# How does a baffled cryopump respond to a change?

Water vapour enters a chamber at a steady rate. It leaves through a chevron baffle, crosses a plenum and freezes on a cold panel behind an inlet aperture. If you double the panel's pumping speed, does the chamber pressure halve? Write down a guess before reading on.

## The model and its conventions

- Flow is free-molecular and steady.
- Chamber and plenum are reservoirs: in each, the gas is uniform and Maxwellian at the wall temperature $T$. Their pressures are $P$ and $P_p$.
- The baffle is also at $T$. It passes or returns water molecules but does not capture them.
- The panel captures a fraction $\sigma$ of the molecules that enter its aperture. The rest return to the plenum and thermalise at $T$. Nothing evaporates from the panel.
- Throughput is $Q=\dot N k_BT$, where $\dot N$ is the number of molecules admitted per second.

A Maxwellian gas of number density $n$ sends $n\bar v/4$ molecules per unit area and time through an opening, with $\bar v=\sqrt{8k_BT/(\pi m)}$. Let the baffle have face area $A_b$ and transmission probability $\tau$, the same in both directions. Subtracting the backward flow from the forward flow and using $P=nk_BT$ gives

$$Q=C\,(P-P_p),\qquad C=\tau A_b\frac{\bar v}{4}.$$

For a panel aperture of area $A_p$, the captured throughput is

$$Q=S_0P_p,\qquad S_0=\sigma A_p\frac{\bar v}{4}.$$

So $S_0$ refers to the plenum pressure, while the chamber speed $S=Q/P$ refers to the chamber pressure.

**Stop and predict.** The same $Q$ crosses both elements. Which adds up, the speeds or their reciprocals?

The pressure differences add: $P=(P-P_p)+P_p=Q/C+Q/S_0$. Dividing by $Q$ gives

$$\frac1S=\frac1C+\frac1{S_0},\qquad S=\frac{S_0C}{S_0+C}.$$

For finite positive $S_0$ and $C$, the differences

$$C-S=\frac{C^2}{S_0+C},\qquad S_0-S=\frac{S_0^2}{S_0+C}$$

are both positive. The chamber speed therefore lies below the smaller of the two.

## The starting point

Take $T=$ 300 K, a molecular mass of 18.015 amu and $\dot N=$ 2 × 10¹⁶ s⁻¹. The areas are $A_b=$ 300 cm² and $A_p=$ 250 cm². The assumed probabilities are $\tau=$ 0.25 and $\sigma=$ 0.9. The model then gives:

- $C=$ 1.11 m³/s
- $S_0=$ 3.34 m³/s
- $S=$ 0.835 m³/s
- $P=$ 9.92 × 10⁻⁵ Pa and $P_p=$ 2.48 × 10⁻⁵ Pa

Define the baffle's share of the chamber pressure:

$$w=\frac{P-P_p}{P}=\frac SC=\frac{S_0}{S_0+C}.$$

Here $w=$ 0.750. The panel's share is $1-w=$ 0.250.

**Stop and predict.** Which element deserves your attention if you want a lower pressure?

The baffle carries the larger share. If $C$ is multiplied by $g$ and $S_0$ by $f$ at fixed $Q$, each part of the pressure is divided by its own factor:

$$\frac{P'}{P}=\frac wg+\frac{1-w}{f},\qquad \frac{S'}{S}=\frac{P}{P'}.$$

Primes mark values after the change. Each change below starts again from the original state.

## Change 1: double the panel aperture

**Predict first.** Does $P$ rise or fall, and does it reach half its value?

*Reasoning.* Doubling $A_p$ doubles $S_0$. The plenum pressure halves, because the panel must remove the same $Q$. The pressure difference across the baffle stays at $Q/C$. Thus $P$ falls, but by less than half.

*Calculation.* With $f=2$ and $g=1$,

$$\frac{P'}{P}=w+\frac{1-w}{2}=\frac{1+w}{2}.$$

The ratio is 0.875, and the new pressure is 8.68 × 10⁻⁵ Pa. The chamber speed rises by a factor of 1.14, to 0.954 m³/s.

## Change 2: double the baffle area

**Predict first.** Will this help more or less than Change 1?

*Reasoning.* At fixed $\tau$, doubling $A_b$ doubles $C$. Now the plenum pressure stays at $Q/S_0$ and the baffle's pressure difference halves. Since that difference is the larger share of $P$, the pressure falls further than in Change 1.

*Calculation.* With $g=2$ and $f=1$,

$$\frac{P'}{P}=\frac w2+(1-w)=1-\frac w2.$$

The ratio is 0.625, and the new pressure is 6.20 × 10⁻⁵ Pa. The chamber speed rises by a factor of 1.60, to 1.34 m³/s.

**A harder question.** Could a sufficiently large panel speed match this gain with the original baffle?

As $S_0\to\infty$, $S$ approaches the original $C$ from below. The doubled baffle gives a chamber speed above that ceiling if

$$\frac{2CS_0}{S_0+2C}>C,$$

which simplifies to $S_0>2C$. The starting values meet this condition. No increase in panel speed alone can match the doubled baffle here.

The plot below shows the chamber speed $S$ against the panel speed $S_0$ for the original baffle area of 300 cm² and for twice that area, with $T=$ 300 K and $\tau=$ 0.25 held fixed. With the original baffle, $S$ flattens out below the ceiling $C$. With the doubled baffle, it crosses that ceiling at $S_0=2C$, to the left of the starting value.

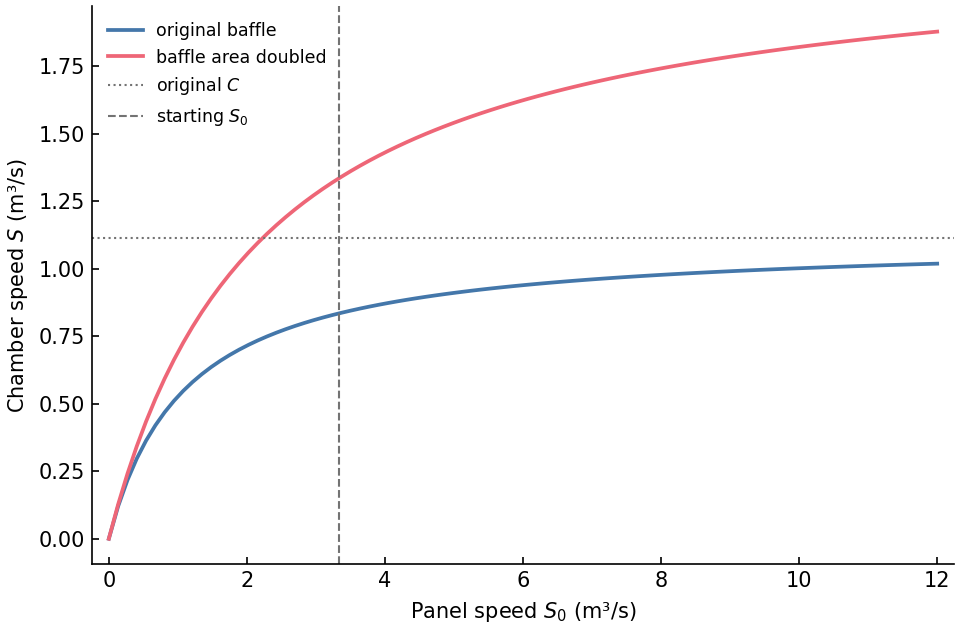

## Change 3: halve the capture probability

**Predict first.** Doubling $S_0$ lowered the pressure. Does halving it raise the pressure by the same amount?

*Reasoning.* Halving $\sigma$ halves $S_0$, so the plenum pressure must double to maintain the throughput. The baffle's pressure difference is unchanged. The chamber pressure therefore rises by one full original $P_p$. In Change 1 it fell by half of $P_p$, so the rise is twice the fall.

*Calculation.* With $f=1/2$ and $g=1$,

$$\frac{P'}{P}=w+2(1-w)=2-w.$$

The ratio is 1.25, and the new pressure is 1.24 × 10⁻⁴ Pa. The chamber speed drops to 0.800 of its original value, or 0.668 m³/s.

## Change 4: warm the gas and the walls

Raise $T$ to 330 K in the chamber, baffle and plenum. Keep $\dot N$, $\tau$ and $\sigma$ fixed, and keep the panel cold enough that nothing evaporates from it.

**Predict first.** Faster molecules reach the panel sooner. Must the chamber pressure fall?

*Reasoning.* Both $C$ and $S_0$ are proportional to $\bar v$, and hence to $\sqrt T$. Their ratio is unchanged, so $S$ also grows as $\sqrt T$. But a fixed molecular rate now carries more throughput, because $Q=\dot Nk_BT$. The throughput grows faster than the speed, so the pressure rises.

*Calculation.*

$$\frac{S'}{S}=\sqrt{\frac{T'}{T}},\qquad
\frac{P'}{P}=\frac{T'/T}{\sqrt{T'/T}}=\sqrt{\frac{T'}{T}}.$$

Both ratios equal 1.049. The new pressure is 1.04 × 10⁻⁴ Pa. The number density $n=P/(k_BT)$ moves the other way: its ratio is $\sqrt{T/T'}=$ 0.9535. There are fewer molecules per unit volume, although they exert a higher pressure.

## Check your predictions

| Change | $S'/S$ | $P'/P$ |
|---|---:|---:|
| Panel aperture doubled | 1.14 | 0.875 |
| Baffle area doubled | 1.60 | 0.625 |
| Capture probability halved | 0.800 | 1.25 |
| Gas and walls warmed | 1.05 | 1.05 |

In the first three rows $Q$ is fixed, so the two ratios are reciprocals. In the last row $Q$ changes too, and speed and pressure rise together.

**One last prediction.** Double both the panel aperture and the baffle area, with $T$ and $\dot N$ at their original values. What happens?

Both pressure differences halve. With $f=g=2$, the response formula gives $P'/P=1/2$ and $S'/S=2$, whatever the value of $w$. Doubling both elements therefore halves the pressure; doubling the panel speed alone does not.